# Hadamard's variation formula and the response of a deformed coaxial line

## Statement

Let $\Omega$ be a bounded, connected plane domain with a smooth boundary, arc length element $ds$ and unit normal $n$ pointing out of $\Omega$. A smooth deformation with a small parameter $t$ moves each boundary point $s$ by $\delta n(s)$ along $n$, so that $\delta n>0$ enlarges the domain. The symbol $\delta$ denotes the term of first order in $t$, taken at fixed position in the case of a function, and $\Delta$ denotes a full change. The solutions below are taken to depend smoothly on $t$ up to the boundary.

**Green's function.** If $-\nabla^2G(x,y)=\delta^{(2)}(x-y)$, with the Dirac function on the right and $G=0$ on the boundary, then for interior points $x$ and $y$

$$\delta G(x,y)=\oint \partial_nG(x,s)\,\partial_nG(s,y)\,\delta n(s)\,ds. \tag{1}$$

Both normal derivatives act on $s$.

**Eigenvalue.** If $\lambda$ is a simple eigenvalue of $-\nabla^2u=\lambda u$, with $u$ real, $u=0$ on the boundary and $\int_\Omega u^2\,dA=1$, then

$$\delta\lambda=-\oint(\partial_nu)^2\,\delta n\,ds. \tag{2}$$

**Capacitance.** Let $\Omega$ be the cross-section of a uniform dielectric of permittivity $\varepsilon$ between two conductors, and let $\varphi$ be harmonic, equal to 1 on one conductor and 0 on the other. The capacitance per unit length, $C=\varepsilon\int_\Omega|\nabla\varphi|^2dA$, changes by

$$\delta C=-\varepsilon\oint(\partial_n\varphi)^2\,\delta n\,ds. \tag{3}$$

By the maximum principle $G$ is positive inside $\Omega$, so $\partial_nG\le0$ on the boundary. A shift with $\delta n\ge0$ everywhere therefore gives $\delta G\ge0$, $\delta\lambda\le0$ and $\delta C\le0$.

## The question

A coaxial Cu line passes through a chip stack. Its core has the radius $a$ = 5 µm, and its outer conductor, the shield, has the inner radius $b$ = 15 µm. The model treats the line as infinitely long and both Cu surfaces as perfect conductors. The filling is a uniform, nonmagnetic dielectric with $\varepsilon=\varepsilon_r\varepsilon_0$ and an assumed $\varepsilon_r$ = 4. All numerical results belong to this model.

In polar coordinates $(r,\theta)$ about the axis of the core, put $\rho=\ln(r/a)$ and $L=\ln(b/a)$. The circular line has

$$\varphi=1-\frac{\rho}{L},\qquad C_0=\frac{2\pi\varepsilon}{L},$$

with $L$ = 1.10 and $C_0$ = 203 pF/m. The axial electric field of a transverse magnetic mode obeys the Dirichlet eigenvalue problem above. The lowest eigenvalue $\lambda=k^2$ sets the cutoff frequency $f=ck/(2\pi\sqrt{\varepsilon_r})$ of the lowest such mode, with $c$ the speed of light in vacuum. For the circular line $f$ = 7.39 THz.

With $t$ = 0.02, what are the sign and size of the leading change of $C$, and of the first-order change of $k$, in each of these cases?

1. The shield radius grows to $b(1+t)$.
2. The core alone is warmed by $\Delta T$ = 100 K.
3. Core and shield are both warmed by $\Delta T$.
4. The shield is stretched into an ellipse with semi-axes $b(1+t)$ and $b$.
5. The shield becomes an ellipse of unchanged area, with semi-axes $be^{t}$ and $be^{-t}$.
6. The shield becomes an ellipse with the axis ratio of case 5 and unchanged perimeter.
7. The shield stays circular and is displaced sideways by $tb$.

In cases 2 and 3 the warmed metal is taken to expand freely, while the dielectric fills the gap with unchanged $\varepsilon$. The linear expansion coefficient of Cu is $\alpha$ = 16.5 ppm/K at 293 K (compiled value, Kaye and Laby Online), and it is taken as constant over the interval. The small parameter is then the strain $\tau=\alpha\Delta T$ = 0.165 %.

## Prediction by reasoning

On either circle the weight in (3) is $(\partial_n\varphi)^2ds=d\theta/(rL^2)$, independent of angle. The first-order response of $C$ is thus fixed by the mean relative change of each radius, divided by $L$. The weight in (2) is also independent of angle.

**Case 1.** The domain grows, so $C$ and $k$ fall. The relative fall of $C$ is $t/L$. That of $k$ exceeds $t$: enlarging both radii would lower $k$ by the fraction $t$, and returning the core to its old radius enlarges the domain once more.

**Case 2.** The core advances into the dielectric, so $\delta n<0$ and both $C$ and $k$ rise. The relative rise of $C$ is $\tau/L$.

**Case 3.** The cross-section is magnified as a whole. The contributions of the two walls to (3) cancel, and $C$ is unchanged. The wave number $k$, an inverse length, falls by the fraction $\tau$.

**Case 4.** The shield moves by $\delta n=bt\cos^2\theta$. The mean of $\cos^2\theta$ is $1/2$, so both effects are half those of case 1.

**Cases 5 and 7.** The shifts are $bt\cos2\theta$ and $bt\cos\theta$. Their means vanish, and so do $\delta C$ and $\delta k$. Reversing $t$ rotates the cross-section, so $C$ is even in $t$. Once the deformation has begun, the field is stronger where the gap has narrowed, as (9) below confirms. Further deformation moves the wall inward where the weight is large, and outward by an equal area where it is small. Hence $C$ rises, by an amount of order $t^2$.

**Case 6.** By the isoperimetric inequality this ellipse encloses less area than the circle. It is a reduced copy of the ellipse of case 5, so $C$ rises more than in that case.

## Result of the calculation

Let $\langle\cdot\rangle$ denote the mean over $\theta$, and let $\sigma_a=\langle\delta r\rangle/a$ on the core and $\sigma_b=\langle\delta r\rangle/b$ on the shield. Then

$$\frac{\delta C}{C_0}=\frac{\sigma_a-\sigma_b}{L},\qquad \frac{\delta k}{k}=\frac{q\,\sigma_a-\sigma_b}{1-q},\qquad q=\frac{J_0(kb)^2}{J_0(ka)^2}, \tag{4}$$

where $J_0$ is the Bessel function of the first kind and $q$ = 0.344 for this line. For a fixed core and a shield given by $\ln(r/b)=h(\theta)=t\cos m\theta+t^2h_2(\theta)+O(t^3)$, with $m$ a positive integer,

$$\frac{\Delta C}{C_0}=\frac{m\coth mL-2\langle h_2\rangle}{2L}\,t^2+O(t^3). \tag{5}$$

These formulas give the following leading terms, whose signs are those predicted.

| Case | $\Delta C/C_0$ | Value (%) | $\delta k/k$ | Value (%) |
|---|---|---|---|---|
| 1 | $-t/L$ | −1.82 | $-t/(1-q)$ | −3.05 |
| 2 | $\tau/L$ | +0.150 | $q\tau/(1-q)$ | +0.0865 |
| 3 | 0 | 0 | $-\tau$ | −0.165 |
| 4 | $-t/(2L)$ | −0.910 | $-t/[2(1-q)]$ | −1.52 |
| 5 | $t^2(1+2\coth2L)/(2L)$ | +0.0555 | 0 | 0 |
| 6 | $t^2(5+4\coth2L)/(4L)$ | +0.0828 | 0 | 0 |
| 7 | $t^2(1+\coth L)/(2L)$ | +0.0410 | 0 | 0 |

An elliptic shield can thus lower or raise the capacitance, according to what is held fixed. To leading order, the stretch of case 4 changes it by −1.84 pF/m, and the deformation at constant area by +0.112 pF/m.

The change of $C$ passes through zero with a finite slope when the shield is stretched (case 4), but has a minimum at $t=0$ when the mean shift vanishes to first order (cases 5 to 7). The figure shows the leading terms of $\Delta C/C_0$ against $t$ for $b/a$ = 3.0, so the straight line of case 4 omits its own term in $t^2$. Of the three parabolas, that of the ellipse with unchanged perimeter rises fastest and that of the displaced circle most slowly.

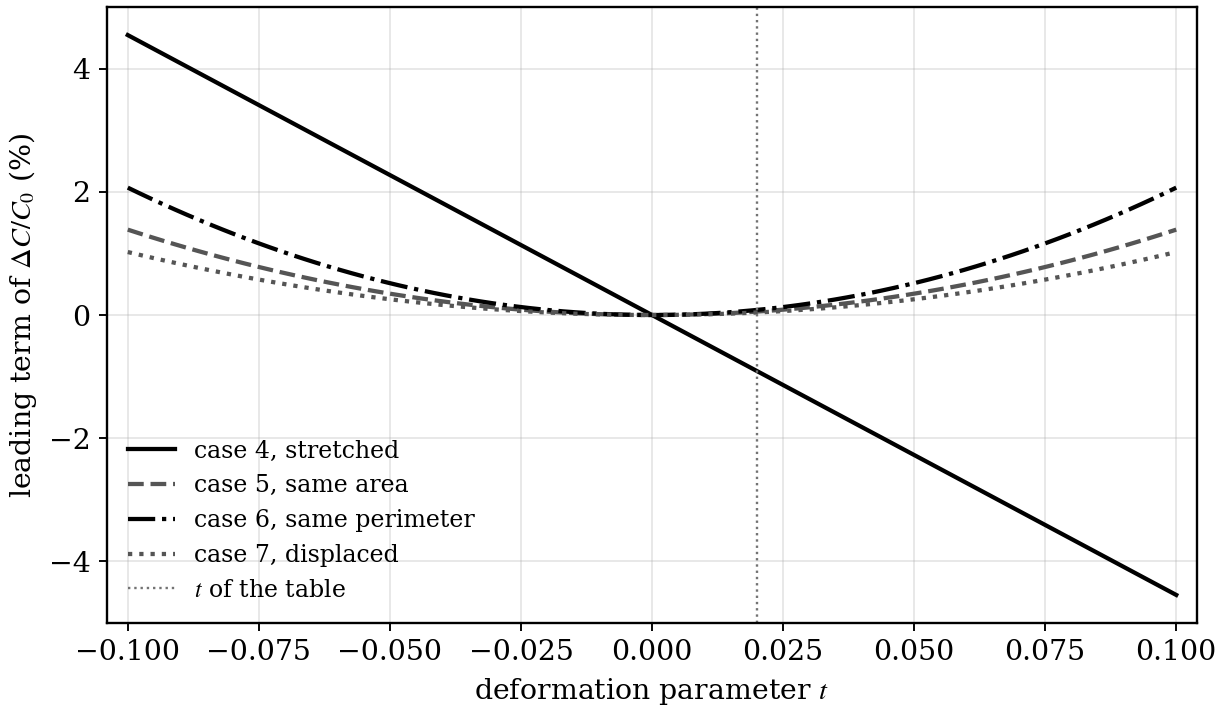

## Proof of the variation formulas

**Boundary values.** Let a function $w$ keep a constant value on a moving piece of the boundary. Its tangential derivative there is zero, so differentiating the boundary condition with respect to $t$ gives

$$\delta w=-\partial_nw\;\delta n \tag{6}$$

on the undeformed boundary.

**Green's function.** By Green's second identity, a function $v$ that is harmonic in $\Omega$ is given by its boundary values as

$$v(x)=-\oint\partial_nG(x,s)\,v(s)\,ds. \tag{7}$$

The Green's functions of the deformed and undeformed domains have the same singularity at $y$, so $\delta G(\cdot,y)$ is harmonic. By (6) its boundary values are $-\partial_nG(s,y)\,\delta n(s)$. Inserting them in (7) gives (1).

**Eigenvalue.** The first-order part of the eigenvalue equation is $(-\nabla^2-\lambda)\,\delta u=u\,\delta\lambda$. Multiply by $u$, integrate, and use the normalisation together with $-\lambda u=\nabla^2u$:

$$\delta\lambda=\int_\Omega\left(\delta u\,\nabla^2u-u\,\nabla^2\delta u\right)dA=\oint\left(\delta u\,\partial_nu-u\,\partial_n\delta u\right)ds.$$

The last term vanishes because $u=0$ on the boundary, and (6) turns the remaining term into (2).

**Capacitance.** Both the integrand and the region of integration vary:

$$\delta C=2\varepsilon\int_\Omega\nabla\varphi\cdot\nabla\delta\varphi\,dA+\varepsilon\oint(\partial_n\varphi)^2\,\delta n\,ds.$$

Since $\varphi$ is harmonic, the first term equals $2\varepsilon\oint\delta\varphi\,\partial_n\varphi\,ds$. By (6) this is $-2$ times the second term, and the sum is (3).

## First-order response of the line

**Capacitance.** On the shield $\delta n=\delta r$, and on the core $\delta n=-\delta r$. With the weight $d\theta/(rL^2)$, formula (3) gives $\delta C=2\pi\varepsilon(\sigma_a-\sigma_b)/L^2$, which is the first part of (4).

**Cutoff.** The lowest Dirichlet eigenvalue of a connected domain is simple, so its eigenfunction in the annulus is independent of $\theta$. With $Y_0$ the Bessel function of the second kind, $u$ is proportional to

$$Z(r)=J_0(kr)Y_0(ka)-Y_0(kr)J_0(ka).$$

The smallest positive root of $Z(b)=0$ is $ka$ = 1.548. Put $W_a=2\pi a^2u'(a)^2$ and $W_b=2\pi b^2u'(b)^2$. Formula (2) becomes

$$\delta\lambda=W_a\sigma_a-W_b\sigma_b.$$

A magnification, $\sigma_a=\sigma_b=t$, takes $\lambda$ to $\lambda/(1+t)^2$, so $W_b-W_a=2\lambda$. The ratio $q=W_a/W_b$ is therefore less than 1, and $\delta k/k=\delta\lambda/(2\lambda)$ gives the second part of (4).

The Wronskian $J_0(z)Y_0'(z)-J_0'(z)Y_0(z)=2/(\pi z)$ gives $aZ'(a)=-2/\pi$. The condition $Z(b)=0$ allows $Z$ to be rewritten as

$$Z(r)=\frac{J_0(ka)}{J_0(kb)}\left[J_0(kr)Y_0(kb)-Y_0(kr)J_0(kb)\right],$$

so $bZ'(b)=-(2/\pi)J_0(ka)/J_0(kb)$. The squared ratio of the two derivatives is the $q$ of (4). Cases 1 to 4 follow with $(\sigma_a,\sigma_b)=(0,t)$, $(\tau,0)$, $(\tau,\tau)$ and $(0,t/2)$.

**Green's function.** Let $\bar G(\rho,\rho')$ be $G$ averaged over the angles of both points. Then $\bar G/\varepsilon$ is the potential, averaged over $\theta$ at fixed $\rho$, of a thin, uniformly charged cylindrical sheet at $\rho'$, carrying unit charge per unit length, with both conductors grounded. Applied to the harmonic function $\rho/L$, formula (7) shows that $\partial_nG(x,s)$ integrates to $-\rho/L$ over the shield. By rotational symmetry, its mean over the angle of $x$ is $-\rho/(2\pi bL)$ at each point of the shield. For a fixed core, (1) then gives

$$\delta\bar G=\frac{\rho\rho'}{2\pi L^2}\,\sigma_b.$$

The angular mean of the potential of a uniform positive sheet rises in case 1, rises half as much in case 4, and has no first-order change in cases 5 to 7.

## Second-order response of the capacitance

Formula (3) holds at every stage of the deformation, so the field to first order yields $C$ to second order. In the coordinates $(\rho,\theta)$ the shield lies at $\rho=L+h$, and $|\nabla\varphi|^2=(\varphi_\rho^2+\varphi_\theta^2)/r^2$, where subscripts denote derivatives. In a step $dt$ a wall element sweeps the area $r^2\,\partial_th\,dt\,d\theta$. Hence

$$\frac{dC}{dt}=-\varepsilon\int_0^{2\pi}\left(\varphi_\rho^2+\varphi_\theta^2\right)_{\rho=L+h}\,\partial_th\;d\theta. \tag{8}$$

Laplace's equation reads $\varphi_{\rho\rho}+\varphi_{\theta\theta}=0$. The correction $\delta\varphi$ vanishes at $\rho=0$ and, by (6), equals $(t/L)\cos m\theta$ at $\rho=L$. Therefore

$$\varphi=1-\frac{\rho}{L}+\frac{t}{L}\,\frac{\sinh m\rho}{\sinh mL}\cos m\theta+O(t^2).$$

The unperturbed $\varphi_\rho$ is constant and $\varphi_\theta^2$ is of order $t^2$, so on the displaced wall

$$\varphi_\rho^2+\varphi_\theta^2=\frac{1-2tm\coth mL\,\cos m\theta}{L^2}+O(t^2). \tag{9}$$

Both this expression and the factor $1/r^2$ are larger where the wall has moved inward. Insert (9) and $\partial_th=\cos m\theta+2th_2+O(t^2)$ in (8):

$$\frac{dC}{dt}=\frac{2\pi\varepsilon}{L^2}\left(m\coth mL-2\langle h_2\rangle\right)t+O(t^2).$$

Integration from $t=0$ gives (5).

**Case 5.** The ellipse obeys $b^2/r^2=\cosh2t-\sinh2t\cos2\theta$, so

$$h=t\cos2\theta-t^2\sin^22\theta+O(t^3).$$

Thus $m=2$ and $\langle h_2\rangle=-1/2$.

**Case 6.** An ellipse with semi-axes $b'e^{\pm t}$ has the perimeter

$$b'\int_0^{2\pi}\sqrt{\cosh2t-\sinh2t\cos2\psi}\;d\psi=2\pi b'\left[1+\tfrac34t^2+O(t^4)\right].$$

Setting it equal to $2\pi b$ adds $-3t^2/4$ to the $h$ of case 5, so $\langle h_2\rangle=-5/4$.

**Case 7.** The displaced circle is $r/b=t\cos\theta+\sqrt{1-t^2\sin^2\theta}$, so $h=t\cos\theta-t^2/2+O(t^3)$. Thus $m=1$ and $\langle h_2\rangle=-1/2$.

In these three cases $C$ is even in $t$, so the remainder in (5) is $O(t^4)$.

## Comparison with a direct solution

The finite series

$$\varphi=1-c_0\rho-\sum_{j=1}^{N-1}c_j\,e^{-mjL}\sinh(mj\rho)\cos(mj\theta)$$

is harmonic and equals 1 on the core. Take $m=2$ for the ellipses and $m=1$ for the displaced circle. Requiring $\varphi=0$ at the $N$ shield points with $\theta_i=\pi(i+\tfrac12)/(mN)$, $i=0,\dots,N-1$, gives $N$ linear equations for the coefficients. Gauss's law then gives $C=2\pi\varepsilon c_0$. With $N=8$ and the unexpanded shield contours, the values of $\Delta C/C_0$ are:

| Case | Leading term (%) | Direct solution (%) |
|---|---|---|
| 4 | −0.9102 | −0.8798 |
| 5 | +0.05552 | +0.05552 |
| 6 | +0.08283 | +0.08286 |
| 7 | +0.04096 | +0.04099 |

The two columns differ by less than 5 % of the leading term in case 4, where the relative remainder is of order $t$. They differ by less than 1 % of it in cases 5 to 7, where the relative remainder is of order $t^2$.

By (5), an elliptic shield leaves $C$ unchanged through second order when $\langle h_2\rangle=\coth2L$. This condition is met by enlarging both semi-axes of case 5 by the fraction $t^2(1+2\coth2L)/2$, here 0.0610 %. For that enlarged ellipse the direct solution gives a change of $C$ smaller in magnitude than 1 % of the change in case 5.